Unbonded strip beside a long ridge

A long straight ridge of height H sits between two bonded wafers and holds them apart. On each side of it an unbonded strip of length L remains, with

L⁴ = 18 Dₛ H² / W,  Dₛ = D₁D₂/(D₁ + D₂).

D₁ and D₂ are the bending stiffnesses of the upper and lower wafer. W is the energy per unit area needed to separate the bonded faces. The result is derived twice below, first from a minimum of energy, then from forces and a balance at the bond front. A protruding copper line serves as the worked case.

1. Conventions and common premises

The coordinate x runs from the ridge (x = 0) to the bond front (x = L), at right angles to the ridge. All forces, moments and energies are per unit length of ridge. The upward displacements of the two wafers are v₁(x) and v₂(x), measured from the flat bonded state. The opening is u = v₁ − v₂, and a prime means d/dx.

Both derivations use these premises:

• The wafers are flat before bonding, and each bends as a thin linear elastic plate with small slopes. Transverse shear and in-plane forces are left out.
• Nothing varies along the ridge. For an isotropic wafer of thickness t, Young's modulus E and Poisson ratio ν, this gives D = E t³ / [12(1 − ν²)].
• The ridge is rigid and is idealised as a line of zero width.
• No outside load acts on the stack, and its outer edges are free.
• The bond has no range: faces are either in contact or free of traction. Opening and closing the bond exchange the same energy W per unit area.

The end conditions follow. The ridge sets u(0) = H. The two sides are mirror images, so a smooth opening has u′(0) = 0. Beyond the front the faces touch, so u = 0 there. Since a plate has no kink, u(L) = 0 and u′(L) = 0.

2. First derivation: minimum of the energy

Step 1: share the bending between the wafers.
Write κ₁ = v₁″, κ₂ = v₂″ and κ = u″ = κ₁ − κ₂. The bending energy per unit area is

e = ½D₁κ₁² + ½D₂(κ₁ − κ)².

For a given κ, the minimum over κ₁ requires D₁κ₁ + D₂(κ₁ − κ) = 0. Hence

κ₁ = D₂κ/(D₁ + D₂),  κ₂ = −D₁κ/(D₁ + D₂).

Putting these back gives e = ½Dₛκ². The pair of wafers bends like one plate of stiffness Dₛ whose deflection is the opening u.

Step 2: turn the end conditions into integrals.
Zero slope at both ends gives

∫₀ᴸ κ dx = u′(L) − u′(0) = 0.

Integration by parts gives

∫₀ᴸ xκ dx = L u′(L) − [u(L) − u(0)] = H.

Subtracting L/2 times the first integral from the second leaves

∫₀ᴸ (x − L/2) κ dx = H.

Step 3: bound the energy from below.
The Cauchy–Schwarz inequality, applied to the last integral, reads

H² ≤ ∫₀ᴸ (x − L/2)² dx · ∫₀ᴸ κ² dx = (L³/12) ∫₀ᴸ κ² dx.

The bending energy of one side therefore obeys

U = ½Dₛ ∫₀ᴸ κ² dx ≥ 6DₛH²/L³.

Equality holds when κ is proportional to x − L/2. The integral condition then fixes the factor:

κ = 12H(x − L/2)/L³.

Two integrations from the front give the opening

u = H(1 − ξ)²(1 + 2ξ),  ξ = x/L.

It is nowhere negative, so the wafers do not pass through each other. The curvatures κ₁ and κ₂ are fixed fractions of κ, so each wafer separately has zero slope at both ends. The bonded region can then stay flat and stores no bending energy, and the bound is reached.

Step 4: let the front move.
A strip of length L costs the bond energy WL. Relative to a fully bonded side, the energy is

F(L) = 6DₛH²/L³ + WL.

Its derivative is

dF/dL = −18DₛH²/L⁴ + W.

Setting this to zero gives L⁴ = 18DₛH²/W. The second derivative, 72DₛH²/L⁵, is positive, so the front rests at a minimum and is stable.

3. Second derivation: moments and a balance at the front

This route starts from forces. It uses neither the energy of the whole strip nor a minimum over shapes.

Step 1: relate the moment to the opening.
Cut the stack at some x between ridge and front. The piece from the cut to the free outer edge carries no outside load, so the bending moments of the two wafers at the cut add up to zero. Call them M and −M, with

D₁v₁″ = M,  D₂v₂″ = −M.

Subtracting the curvatures gives

u″ = M/D₁ + M/D₂ = M/Dₛ.

Step 2: find the moment at the front.
No load acts on either wafer between ridge and front. The shear force is therefore constant and M is linear in x. Since u′ vanishes at both ends, the integral of M over the strip is zero. A linear function with zero integral changes sign at the middle, so

M(x) = M_L (2x/L − 1),

where M_L is the moment at the front. With u(L) = u′(L) = 0, two integrations back from the front give

u(0) = ∫₀ᴸ x u″ dx = (M_L/Dₛ)(2L²/3 − L²/2) = M_L L²/(6Dₛ).

This must equal H, so

M_L = 6DₛH/L².

The shear force has magnitude 2M_L/L = 12DₛH/L³. The ridge carries it from both sides, so it presses on each wafer with the line force

P = 24DₛH/L³.

Step 3: balance the energy at the front.
Let the front retreat from the ridge by a small distance δ. A piece of length δ, flat until now, is set free and takes up the relative curvature M_L/Dₛ. Its two ends turn relative to each other by M_Lδ/Dₛ.

To first order in δ, the moments from the strip do the work M_L²δ/Dₛ on this piece. The shear force adds nothing at this order, because the displacement at the old front grows as δ². The ridge does no work either, because its height is fixed and the slope there stays zero. The work is thus drawn from the energy stored in the strip.

The freed piece stores ½M_L²δ/Dₛ as bending energy. The other half is available to separate the faces, which costs Wδ. At equilibrium the two are equal:

M_L²/(2Dₛ) = W.

Inserting M_L gives 36Dₛ²H²/(2DₛL⁴) = W, that is,

L⁴ = 18DₛH²/W.

4. What each route assumes

Both routes rest on the premises of section 1. Beyond these they differ.

The energy route assumes that the stack settles at the lowest energy, over all shapes and over all positions of the front. It takes W as uniform along x, because it writes the bond energy as WL. In return it yields the profile without an equilibrium equation, and it shows that the front is stable.

The moment route assumes equilibrium of forces and moments on each piece, and an energy balance for a small shift of the front. It uses W at the front alone, so with a varying bond energy the condition becomes M_L²/(2Dₛ) = W(L). Its balance finds a stationary front; stability needs a further step.

The zero slope at the ridge enters both routes and sets the factor 18. Suppose instead that the wafers open to one side and can turn freely at the ridge. Then M(0) = 0 and M = M_L x/L. The opening condition becomes H = M_L L²/(3Dₛ), and the front balance gives L⁴ = 9DₛH²/(2W). For the same H, Dₛ and W, this strip is longer or shorter according to the ratio of the factors: its length is 1/√2 times that of the symmetric case.

5. Worked case: a protruding copper line

A copper line protrudes by 50 nm between a 100 µm wafer and a thick wafer. The thick wafer is idealised as flat and rigid. This is the limit D₂ → ∞, in which Dₛ → D₁.

The thin wafer is a model plate with an assumed Young's modulus of 150 GPa and an assumed Poisson ratio of 0.2. The bond energy is assumed to be W = 0.01 J/m². The numbers below belong to this model.

Bending stiffness: D₁ = 0.0130 N m
Strip length on each side: L = 492 µm
Total unbonded width: 2L = 984 µm
Length over thickness: L/t₁ = 4.92
Largest slope, at mid-strip: 3H/(2L) = 1.52 × 10⁻⁴
Line force on the ridge: P = 131 N/m

How the strip scales
With a rigid lower wafer, L is proportional to H^(1/2), t₁^(3/4) and W^(−1/4). Halving the protrusion shortens the strip by a factor √2. Making W sixteen times larger halves the strip.

Transverse shear in the thin wafer
Shear can be added while keeping the rigid lower wafer and zero rotation of the cross-section at ridge and front. Let K = (5/6)Gt₁ be the shear stiffness, with G = E/[2(1 + ν)] and 5/6 the assumed shear factor. The opening per unit shear force is then

C(L) = L³/(12D₁) + L/K.

The energy of one side is H²/(2C), and the front condition becomes

H²C′(L)/(2C²) = W.

For the model wafer its solution is L = 466 µm, which is 0.948 times the thin-plate value. Shear makes the strip shorter here.

H, the protrusion of the line, is varied in the plot of the strip length L, with the wafer thickness held at 100 µm, E at 150 GPa, ν at 0.2 and W at 0.01 J/m². On the logarithmic axes the thin-plate result is a straight line, as L ∝ H^(1/2) requires. The curve with shear lies below it and approaches it as the protrusion grows and the strip becomes long compared with the wafer thickness.

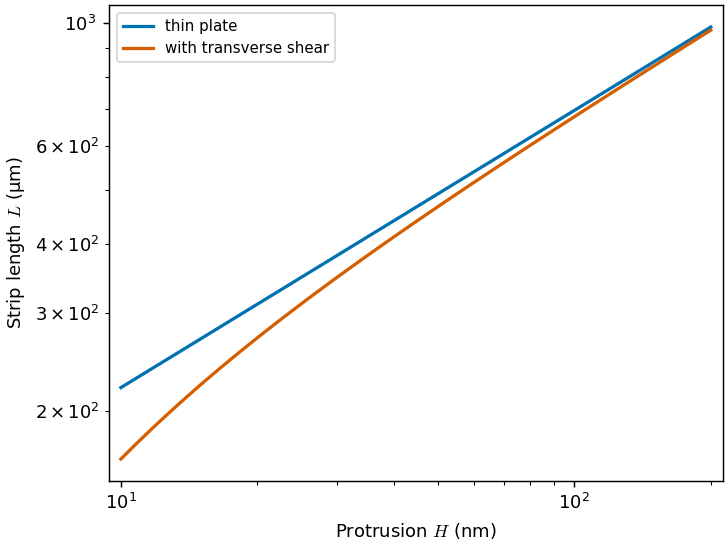

Compression of the copper
The rigid-ridge premise can be checked with the line force. Take a copper line of assumed width 2 µm and assumed full thickness 1 µm on a rigid base. Its cube axes are assumed to lie along its length, width and height. It carries a uniform vertical stress P/b, with b the width. Its side walls are free and it cannot strain along its length.

Zero stress across the width requires a width strain of −C₁₂/C₁₁ times the vertical strain. The vertical stiffness is therefore

C₁₁ − C₁₂²/C₁₁ = 81.0 GPa,

from the compiled room-temperature values C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (Blaschke). With the force P found for the rigid ridge, the line shortens by 0.810 nm, or 1.6 percent of the protrusion. The width of the line is 0.41 percent of L.

6. Problems

Problem 1. The thick wafer is replaced by a second wafer like the thin one. How long is the strip?

Answer. Now D₂ = D₁ and Dₛ = D₁/2, so L falls by the factor 2^(−1/4). The thin-plate formula gives L = 414 µm. The pair is more compliant, and the same ridge pries the bond open over a shorter distance.

Problem 2. Each strip beside the line may be at most 400 µm long, with the thick wafer rigid. Which protrusion is allowed?

Answer. Solving the result for H gives H = L²√[W/(18D₁)] = 33.0 nm.

Problem 3. A made-up reading of the strip gives L = 450 µm for the protrusion of section 5. What is W in the thin-plate model, and how does an error in L carry over?

Answer. W = 18D₁H²/L⁴ = 0.0143 J/m². Since W is proportional to L⁻⁴, a small relative error in L appears in W four times as large and with the opposite sign.